## Salt-film limit of the electropolishing rate on a rotating disk

A metal disk dissolves anodically under a salt film. The product ion has diffusivity $D$, and its concentration in the liquid at the film surface is the saturation value $c_{\rm sat}$. Far from the disk the concentration is $c_{\rm b}<c_{\rm sat}$. The electrolyte has kinematic viscosity $\nu$, and the disk turns at angular speed $\omega$ in radians per unit time. With molar mass $M$ and density $\rho$ of the metal, the recession rate is

$$
v=B\,\frac{M}{\rho}\,D^{2/3}\nu^{-1/6}\omega^{1/2}(c_{\rm sat}-c_{\rm b}),\qquad B=\frac{3^{2/3}a^{1/3}}{\Gamma(1/3)},
$$

where $a$ is the dimensionless wall shear defined below and $B$ = 0.620. The formula is the leading term for a large Schmidt number ${\rm Sc}=\nu/D$.

### Common premises

The flow is steady, laminar and axisymmetric. The liquid is Newtonian with constant properties, fills the half-space $z>0$, and does not rotate far from the disk. The normal liquid velocity at the surface, measured relative to that surface, is set to zero. The film is smooth, covers the disk and has a steady thickness. Each dissolved metal atom leaves as one product ion. Migration is suppressed, so the ion flux consists of diffusion and convection.

With radial, azimuthal and axial velocities

$$
u=r\omega f(\zeta),\quad u_\varphi=r\omega g(\zeta),\quad w=\sqrt{\nu\omega}\,h(\zeta),\quad \zeta=z\sqrt{\omega/\nu},
$$

the Navier–Stokes equations become von Kármán's equations,

$$
h'=-2f,\qquad f''=f^2-g^2+hf',\qquad g''=2fg+hg',
$$

with $f(0)=h(0)=0$, $g(0)=1$ and $f,g\to0$ as $\zeta\to\infty$. Their numerical solution has $f>0$ for $\zeta>0$, a finite negative limit of $h$, and $a=f'(0)$ = 0.51023. Near the wall, therefore, $f\simeq a\zeta$ and $h\simeq-a\zeta^2$. In dimensional form,

$$
u\simeq Arz,\qquad w\simeq-Az^2,\qquad A=a\,\omega^{3/2}\nu^{-1/2}.
$$

Let $N$ be the molar flux of product ions from the surface into the liquid. A steady film stores no metal, so

$$
v=\frac{M}{\rho}N .
$$

It remains to find $N$. Write $\Delta c=c_{\rm sat}-c_{\rm b}$.

### First derivation: integration along the axis

The axial velocity depends on $z$ alone, and the surface concentration is uniform. A concentration $c(z)$ therefore satisfies the steady transport equation, including its radial terms, if

$$
D\frac{d^2c}{dz^2}=w(z)\frac{dc}{dz}.
$$

One integration gives

$$
\frac{dc}{dz}=-\frac{N}{D}\exp\left[\frac1D\int_0^z w(y)\,dy\right],
$$

because $N=-D\,(dc/dz)_{z=0}$. A second integration, from the surface to the bulk, gives

$$
N=\frac{D\,\Delta c}{\delta},\qquad
\delta=\int_0^\infty\exp\left[\frac1D\int_0^z w(y)\,dy\right]dz .
$$

This $\delta$ is the equivalent diffusion-layer thickness. Define $\Phi(\zeta)=-\int_0^\zeta h(y)\,dy$. Changing variable first to $\zeta$ and then to $s={\rm Sc}^{1/3}\zeta$ gives

$$
\delta=\sqrt{\frac{\nu}{\omega}}\,{\rm Sc}^{-1/3}\int_0^\infty
\exp\left[-{\rm Sc}\,\Phi({\rm Sc}^{-1/3}s)\right]ds .
$$

Near the wall $\Phi\simeq a\zeta^3/3$, so at fixed $s$ the exponent tends to $-as^3/3$ as ${\rm Sc}\to\infty$.

The limit may be taken under the integral. Since $h$ is negative for $\zeta>0$ and has a finite negative limit, there is a constant $b>0$ with $\Phi\ge b\zeta^3$ for $\zeta\le1$ and $\Phi\ge b\zeta$ for $\zeta\ge1$. For ${\rm Sc}\ge1$ the integrand is then at most $e^{-bs^3}+e^{-bs}$, which is integrable. Dominated convergence yields

$$
\int_0^\infty e^{-as^3/3}\,ds=\left(\frac3a\right)^{1/3}\Gamma\left(\frac43\right),
$$

where the integral follows from the substitution $q=as^3/3$. Thus

$$
\delta\simeq\left(\frac3a\right)^{1/3}\Gamma\left(\frac43\right)D^{1/3}\nu^{1/6}\omega^{-1/2}.
$$

With $\Gamma(4/3)=\Gamma(1/3)/3$, the flux is

$$
N=\frac{D\,\Delta c}{\delta}\simeq\frac{3^{2/3}a^{1/3}}{\Gamma(1/3)}D^{2/3}\nu^{-1/6}\omega^{1/2}\Delta c .
$$

Multiplication by $M/\rho$ gives the stated rate.

### Second derivation: diffusion across streamlines

This route starts from radial and axial convection and does not assume that $c$ is independent of $r$. Let $\theta=(c-c_{\rm b})/\Delta c$. With the near-wall velocities, and with radial diffusion omitted,

$$
Arz\,\frac{\partial\theta}{\partial r}-Az^2\frac{\partial\theta}{\partial z}
=D\frac{\partial^2\theta}{\partial z^2}.
$$

Introduce the stream function

$$
\psi=\tfrac12Ar^2z^2,\qquad
u=\frac1r\frac{\partial\psi}{\partial z},\qquad
w=-\frac1r\frac{\partial\psi}{\partial r}.
$$

At fixed $r$, $\partial/\partial z=ru\,\partial/\partial\psi$. At fixed $\psi$, the two convective terms combine into $u\,\partial\theta/\partial r$. Since $u=Arz=\sqrt{2A\psi}$, division by $u$ leaves

$$
\left(\frac{\partial\theta}{\partial r}\right)_\psi
=D\sqrt{2A}\,r^2\frac{\partial}{\partial\psi}
\left(\psi^{1/2}\frac{\partial\theta}{\partial\psi}\right).
$$

The variable $\tau=D\sqrt{2A}\,r^3/3$ removes the coefficient:

$$
\frac{\partial\theta}{\partial\tau}
=\frac{\partial}{\partial\psi}\left(\psi^{1/2}\frac{\partial\theta}{\partial\psi}\right).
$$

The surface condition is $\theta=1$ at $\psi=0$, and $\theta\to0$ as $\psi\to\infty$. For fixed $\psi>0$, $r\to0$ implies $z\to\infty$, so the initial condition is $\theta=0$ at $\tau=0$.

Let $\hat\theta(\psi,p)=\int_0^\infty e^{-p\tau}\theta\,d\tau$. Then

$$
\frac{d}{d\psi}\left(\psi^{1/2}\frac{d\hat\theta}{d\psi}\right)=p\hat\theta,
\qquad \hat\theta(0,p)=\frac1p .
$$

The decaying solution is proportional to

$$
\psi^{1/4}K_{1/3}\left(\tfrac43p^{1/2}\psi^{3/4}\right),
$$

with $K_{1/3}$ the modified Bessel function. Its small-argument expansion, normalised at the wall, gives

$$
\hat\theta=\frac1p\left[1-3\,\frac{\Gamma(2/3)}{\Gamma(1/3)}
\left(\frac{2p^{1/2}}3\right)^{2/3}\psi^{1/2}+\cdots\right],
$$

where $\Gamma(-1/3)=-3\Gamma(2/3)$ has been used. The transformed wall gradient is therefore

$$
-\left.\psi^{1/2}\frac{d\hat\theta}{d\psi}\right|_{\psi\to0}
=\left(\frac32\right)^{1/3}\frac{\Gamma(2/3)}{\Gamma(1/3)}\,p^{-2/3}.
$$

The transform of $\tau^{-1/3}$ is $\Gamma(2/3)p^{-2/3}$, so inversion gives

$$
-\left.\psi^{1/2}\frac{\partial\theta}{\partial\psi}\right|_{\psi\to0}
=\left(\frac32\right)^{1/3}\frac{\tau^{-1/3}}{\Gamma(1/3)}.
$$

The physical flux is

$$
N=-D\Delta c\,ru\left.\frac{\partial\theta}{\partial\psi}\right|_{\psi\to0}
=D\Delta c\,r\sqrt{2A}\left(\frac32\right)^{1/3}\frac{\tau^{-1/3}}{\Gamma(1/3)} .
$$

Substitution of $\tau$ cancels every power of $r$:

$$
N=\frac{3^{2/3}A^{1/3}}{\Gamma(1/3)}D^{2/3}\Delta c
=\frac{3^{2/3}a^{1/3}}{\Gamma(1/3)}D^{2/3}\nu^{-1/6}\omega^{1/2}\Delta c .
$$

This is the flux of the first derivation, and multiplication by $M/\rho$ again gives $v$.

The omission of radial diffusion is self-consistent. The equation and its conditions are unchanged under $\psi\to\lambda\psi$, $\tau\to\lambda^{3/2}\tau$, so $\theta$ depends on $\psi^{3/2}/\tau=3Az^3/(4D)$. It is a function of $z$ alone, and its radial diffusion term vanishes.

### What each route assumes

Both routes use the common premises and the wall shear of von Kármán's flow.

| Step | First derivation | Second derivation |
|---|---|---|
| Concentration | depends on $z$ alone | may depend on $r$ and $z$ |
| Velocity | full axial profile, then ${\rm Sc}\to\infty$ | near-wall form from the start |
| Radial diffusion | vanishes for $c(z)$ | omitted, then found to vanish |
| Mathematical tool | direct integration and dominated convergence | stream function and Laplace transform |

### Valence and current

No ion charge enters $N$ when migration is suppressed. At fixed $D$, $\nu$, $c_{\rm sat}$ and $c_{\rm b}$, the recession rate is therefore independent of valence. The current density is not. If all current dissolves metal and each atom releases $n$ electrons, then

$$
i=nFN,\qquad v=\frac{M i}{nF\rho},
$$

where $F$ is the Faraday constant. The factor $n$ in $i$ cancels in $v$.

### A cobalt disk at 400 revolutions per minute

The atomic mass of cobalt is taken as 58.933 amu. The other properties are assumed parameters of a model disk and a model viscous acid electrolyte:

| Assumed parameter | Value |
|---|---|
| $\rho$ | 9000 kg/m³ |
| $D$ | 10⁻¹⁰ m²/s |
| $\nu$ | 10⁻⁵ m²/s |
| $c_{\rm sat}$ | 2000 mol/m³ |
| $c_{\rm b}$ | 100 mol/m³ |
| $n$ | 2 |

The angular speed is $\omega=2\pi$ × 400/60 s⁻¹ = 41.9 s⁻¹, and ${\rm Sc}$ = 1.00 × 10⁵. The diffusion-layer thickness is 17.0 µm, smaller than the viscous length $\sqrt{\nu/\omega}$ = 489 µm. The model gives $N$ = 0.0112 mol m⁻² s⁻¹ and

$$
v=\frac{M}{\rho}N
$$

= 73.3 nm/s. The corresponding current density is 0.216 A/cm². Since $v\propto\omega^{1/2}$, a fourfold rotation speed doubles the recession rate under the same premises.

The product-ion concentration $c$ in the large-${\rm Sc}$ limit is plotted against the distance $z$ from the film surface at 400 and 1600 revolutions per minute, with the other parameters as in the table. Each wall tangent reaches $c_{\rm b}$ at $z=\delta$, which shrinks from 17.0 µm to 8.48 µm at the higher speed. The concentration gradient at the surface, and with it the recession rate, doubles.

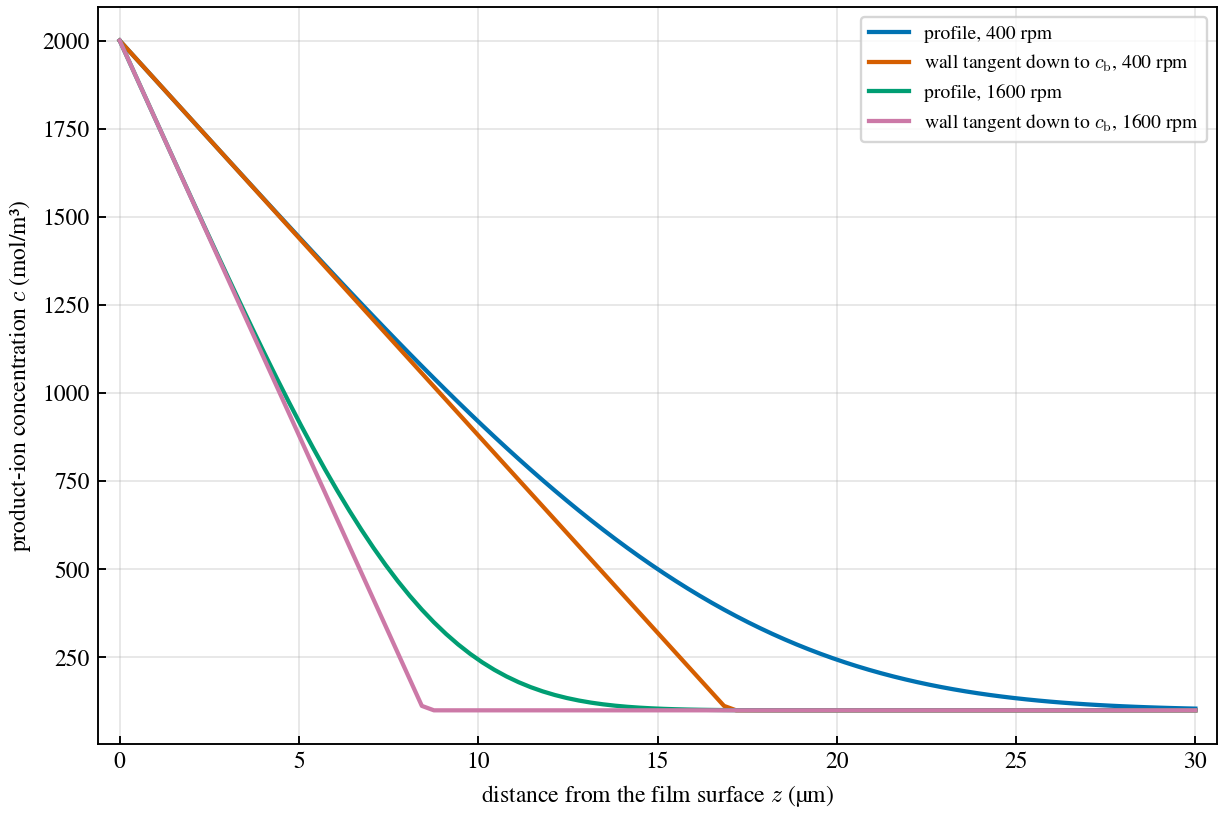

